MATSUBARA EXPANSION OF THE DRUDE BATH CORRELATION FUNCTION

STATEMENT

A system couples to a harmonic bath in thermal equilibrium through the bath operator X. The bath has the Drude spectral density

J(ω) = 2λgω/(ω² + g²), with λ > 0 and g > 0.

Let β = 1/(kT), ħ = 1 and ν_k = 2πk/β for k = 1, 2, 3, … For t > 0 and g different from every ν_k, the correlation function C(t) = ⟨X(t)X(0)⟩ is

C(t) = λg [cot(βg/2) − i] exp(−gt) + (4λg/β) Σ_{k≥1} ν_k exp(−ν_k t)/(ν_k² − g²).   (1)

Three consequences are proved below.

(a) Resonance. If g = ν_n for some n, the cotangent term and the term k = n are replaced together by their joint limit (λ/β)(1 − 2ν_n t) exp(−ν_n t). The other terms, including the imaginary part, are unchanged.

(b) Short times. With a = g/ν_1, Euler's constant γ_E and the digamma function ψ, as t → 0+,

Re C(t) = (2λg/π) [−ln(ν_1 t) − γ_E − ψ(1 + a) + 1/(2a)] + o(1).

Re C therefore diverges logarithmically, while Im C tends to −λg.

(c) High temperature. At fixed t > 0, λ and g, the difference between C(t) and λ(2kT − ig) exp(−gt) tends to zero as T → ∞.

CONVENTIONS AND PREMISES

The bath consists of independent oscillators with masses m_j, frequencies ω_j and coordinates x_j. The coupling operator is X = Σ_j c_j x_j, and the spectral density is

J(ω) = (π/2) Σ_j [c_j²/(m_j ω_j)] δ(ω − ω_j), ω > 0.

The average is taken over the canonical state of the uncoupled bath, and X(t) evolves under the bath Hamiltonian alone. The Drude form is the continuum limit of this sum. Frequency integrals are improper integrals: the upper limit goes to infinity at fixed t > 0.

PROOF

Step 1. From oscillators to a frequency integral.

For one oscillator,

x(t) = x cos ωt + (p/(mω)) sin ωt.

In the canonical state, the mean energy is (ω/2) coth(βω/2). Half of it is potential energy, so

⟨x²⟩ = coth(βω/2)/(2mω).

The state is stationary, so ⟨xp + px⟩ = m d⟨x²⟩/dt = 0. Together with [x, p] = i this gives ⟨px⟩ = −i/2. Hence

⟨x(t)x(0)⟩ = [coth(βω/2) cos ωt − i sin ωt]/(2mω).

Different oscillators are uncorrelated. Multiplying by c_j², summing and inserting the definition of J gives

C(t) = (1/π) ∫₀^∞ J(ω) [coth(βω/2) cos ωt − i sin ωt] dω.   (2)

Step 2. Two Fourier integrals.

Direct integration gives

∫₀^∞ exp(−gt) cos ωt dt = g/(ω² + g²).

The function exp(−g|t|) is continuous and integrable, and so is its Fourier transform 2g/(ω² + g²). Fourier inversion therefore yields, for t ≥ 0,

∫₀^∞ cos ωt/(ω² + g²) dω = (π/(2g)) exp(−gt).   (3)

Differentiate (3) with respect to t for t > 0. The differentiated integral converges uniformly on every range t ≥ t₀ > 0 by Dirichlet's test, because ω/(ω² + g²) decreases to zero for ω > g. Differentiation under the integral is thus allowed, and

∫₀^∞ ω sin ωt/(ω² + g²) dω = (π/2) exp(−gt).   (4)

Step 3. The imaginary part.

Inserting J in (2) and using (4),

Im C(t) = −(2λg/π)(π/2) exp(−gt) = −λg exp(−gt).   (5)

Step 4. Expansion of the thermal factor.

The partial-fraction theorem for the hyperbolic cotangent reads

coth x = 1/x + Σ_{k≥1} 2x/(x² + π²k²).

With x = βω/2 this becomes

coth(βω/2) = (2/β) [1/ω + 2 Σ_{k≥1} ω/(ω² + ν_k²)].   (6)

Define

h_k(ω) = ω²/[(ω² + g²)(ω² + ν_k²)].

Equations (2) and (6) then give

Re C(t) = (4λg/(πβ)) ∫₀^∞ [1/(ω² + g²) + 2 Σ_{k≥1} h_k(ω)] cos ωt dω.   (7)

Step 5. Exchange of sum and integral.

For ω > 0,

1/h_k(ω) = ω² + g²ν_k²/ω² + g² + ν_k².

This has its minimum (g + ν_k)² at ω² = gν_k. Thus h_k rises from zero to 1/(g + ν_k)² and then falls back to zero. Its total variation is 2/(g + ν_k)².

Let f_N be the sum of h_k over k > N. The maxima of the h_k form a convergent series, so f_N converges uniformly and vanishes at ω = 0 and as ω → ∞. Its total variation V_N is at most the sum of 2/(g + ν_k)² over k > N. Integration by parts, in the Stieltjes sense, gives

|∫₀^∞ f_N(ω) cos ωt dω| = (1/t) |∫₀^∞ sin ωt df_N(ω)| ≤ V_N/t.

The bound tends to zero as N → ∞ at fixed t > 0. The sum in (7) can therefore be integrated term by term.

Step 6. The integral of each term.

For ν_k ≠ g,

h_k(ω) = [ν_k²/(ω² + ν_k²) − g²/(ω² + g²)]/(ν_k² − g²).

Applying (3) to both parts,

∫₀^∞ h_k(ω) cos ωt dω = (π/2) [ν_k exp(−ν_k t) − g exp(−gt)]/(ν_k² − g²).

Equation (7) becomes

Re C(t) = (2λ/β) exp(−gt) + (4λg/β) Σ_{k≥1} [ν_k exp(−ν_k t) − g exp(−gt)]/(ν_k² − g²).   (8)

Step 7. Collecting the terms in exp(−gt).

For t > 0 the two parts of the sum in (8) converge separately: the first has an exponential factor, and the second decreases as 1/k². The total coefficient of exp(−gt) is

A = 2λ/β − (4λg²/β) Σ_{k≥1} 1/(ν_k² − g²).

Since cot x = i coth(ix), the expansion in Step 4 implies

cot x = 1/x − Σ_{k≥1} 2x/(π²k² − x²).

Set x = βg/2, so that π²k² − x² = (β²/4)(ν_k² − g²). Multiplication by λg gives

λg cot(βg/2) = 2λ/β − (4λg²/β) Σ_{k≥1} 1/(ν_k² − g²) = A.

Equation (8) with this coefficient, together with (5), is (1). ∎

PROOF OF THE CONSEQUENCES

(a) Resonance.

Put g = ν_n + δ with δ → 0. The cotangent has period π, so cot(βg/2) = cot(βδ/2) = 2/(βδ) + O(δ). Also, ν_n² − g² = −2ν_n δ [1 + δ/(2ν_n)]. The two singular terms add to

(2λg/(βδ)) {exp(−gt) − exp(−ν_n t)/[1 + δ/(2ν_n)]} + O(δ).

To first order in δ, the brace equals δ exp(−ν_n t) [1/(2ν_n) − t]. The limit is

(2λν_n/β) [1/(2ν_n) − t] exp(−ν_n t) = (λ/β)(1 − 2ν_n t) exp(−ν_n t).

The integral in (7) is continuous in g at fixed t > 0, because the bound in Step 5 is uniform for g near ν_n. The limit is therefore the value at resonance.

(b) Short times.

Take first a different from every positive integer. Since βν_1 = 2π and βg/2 = πa, (1) gives

Re C(t) = λg cot(πa) exp(−gt) + (2λg/π) Σ_{k≥1} k exp(−kν_1 t)/(k² − a²).

Split k/(k² − a²) into 1/k and the remainder k/(k² − a²) − 1/k. The first part sums to

Σ_{k≥1} exp(−kν_1 t)/k = −ln[1 − exp(−ν_1 t)] = −ln(ν_1 t) + o(1).

The remainder equals a²/[k(k² − a²)] and is absolutely summable, so its exponential factor may be replaced by 1 in the limit. From

ψ(1 + a) = −γ_E + Σ_{k≥1} [1/k − 1/(k + a)]

and the same series with −a, the remainder sums to

−γ_E − [ψ(1 + a) + ψ(1 − a)]/2.

The reflection and recurrence relations give ψ(1 − a) = ψ(1 + a) − 1/a + π cot(πa). The cotangent produced here cancels the cotangent term of Re C at t = 0, which leaves the formula in (b).

If a = n is a positive integer, consequence (a) supplies the two joined terms. At t = 0 they equal λ/β = (2λg/π)/(4n). The other terms leave the remainder

−1/n + Σ_{k≠n} [k/(k² − n²) − 1/k].

This is the finite part of the sum used above as a → n, with the k = n contribution 1/(4n) supplied by the joined terms, so the cancellation of the cotangent gives the same formula. The limit of Im C follows from (5).

(c) High temperature.

As β → 0, cot(βg/2) = 2/(βg) − βg/6 + O(β³), so

λg cot(βg/2) = 2λkT − λβg²/6 + O(β³).

Once ν_1 ≥ 2g, each denominator satisfies ν_k² − g² ≥ (3/4)ν_k². The Matsubara part of (1) is then positive and at most

(16λg/(3β)) Σ_{k≥1} exp(−ν_k t)/ν_k ≤ (8λg/(3π))/[exp(2πt/β) − 1].

This tends to zero at fixed t > 0, which proves (c). The convergence is not uniform down to t = 0, because by (b) the difference diverges there at every finite temperature.

NUMERICAL ILLUSTRATION: A QUANTUM DOT BESIDE A RESISTIVE GATE LINE

Consider a model semiconductor quantum dot with electron number n = 0 or 1. It is coupled to a metal gate node of capacitance C_g, which is grounded through a resistance R_g. Let Q be the node charge, q the elementary charge and κ the dimensionless coupling of the dot to the node. The electrostatic energy is (Q − κqn)²/(2C_g). Its cross term is nX with X = −κqQ/C_g.

The node obeys dQ/dt = −(Q − κqn)/(R_g C_g). With time factor exp(−iωt) and τ = R_g C_g, the response is

X(ω) = −χ(ω) n(ω), χ(ω) = (κ²q²/C_g)/(1 − iωτ).

A harmonic bath driven by the same term nX obeys m_j(d²x_j/dt² + ω_j² x_j) = −c_j n. Its susceptibility has the imaginary part J(ω) for ω > 0. Modelling the line by the harmonic bath with this χ therefore gives the Drude density with

g = 1/τ, λ = κ²q²/(2C_g).

Restoring ħ multiplies (2) by ħ and replaces β by βħ. Then ν_k = 2πk/(βħ), and

C(t) = λħg [cot(βħg/2) − i] exp(−gt) + (4λg/β) Σ_{k≥1} ν_k exp(−ν_k t)/(ν_k² − g²).

The temperature is 298 K. The assumed model parameters are τ = 0.2 ps, R_g = 200 Ω and κ = 0.5. They give:

C_g = τ/R_g = 1.00 × 10⁻¹⁵ F
λ = 0.0200 meV
kT = 25.7 meV
ħg = 3.29 meV
βħg = 0.128
1/ν_1 = 4.08 fs

With the first 200 Matsubara terms, the results are as follows. "High-T" denotes 2λkT exp(−gt), and the last column is the relative difference of Re C from it.

t (fs) | Re C (meV²) | High-T (meV²) | Im C (meV²) | Difference (%)
1 | 1.086 | 1.023 | −0.0656 | 6.12
10 | 0.9809 | 0.9784 | −0.0627 | 0.250
100 | 0.6230 | 0.6239 | −0.0400 | −0.137

At the two shorter times the positive Matsubara sum raises Re C above the high-temperature form. At the longest time Re C lies below it. The leading cotangent correction there is −(βħg)²/12, or −0.137 percent, in agreement with the last entry of the table. These values belong to the model line with the stated parameters.

Consequence (b), the logarithmic growth of Re C at short times, is shown for the model line at T = 298 K, τ = 0.2 ps, R_g = 200 Ω and κ = 0.5, together with the high-temperature form 2λkT exp(−gt). Well below 1/ν_1 the Matsubara expansion, again with 200 terms, follows the short-time form, while the high-temperature form levels off. Well above 1/ν_1 it leaves the short-time form and nearly coincides with the high-temperature form.

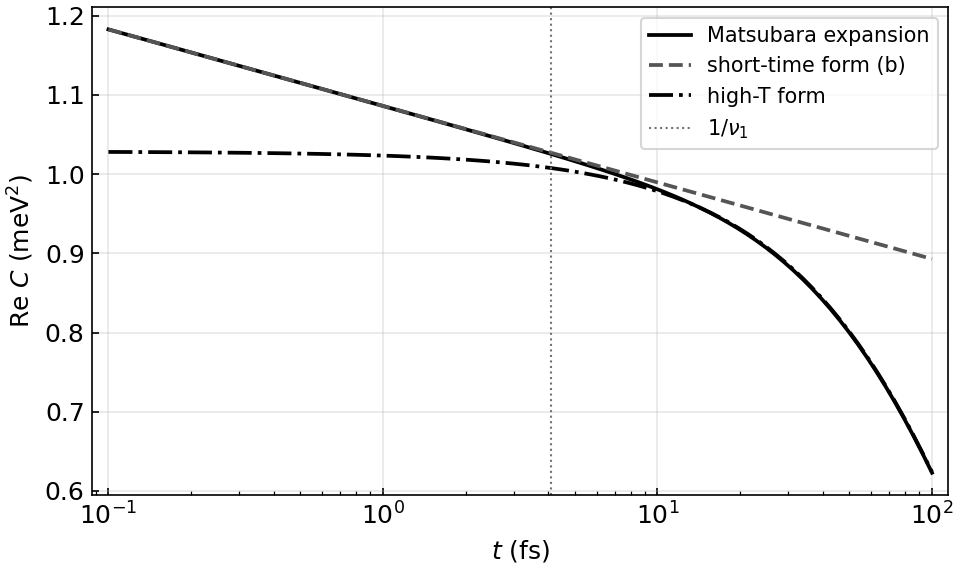

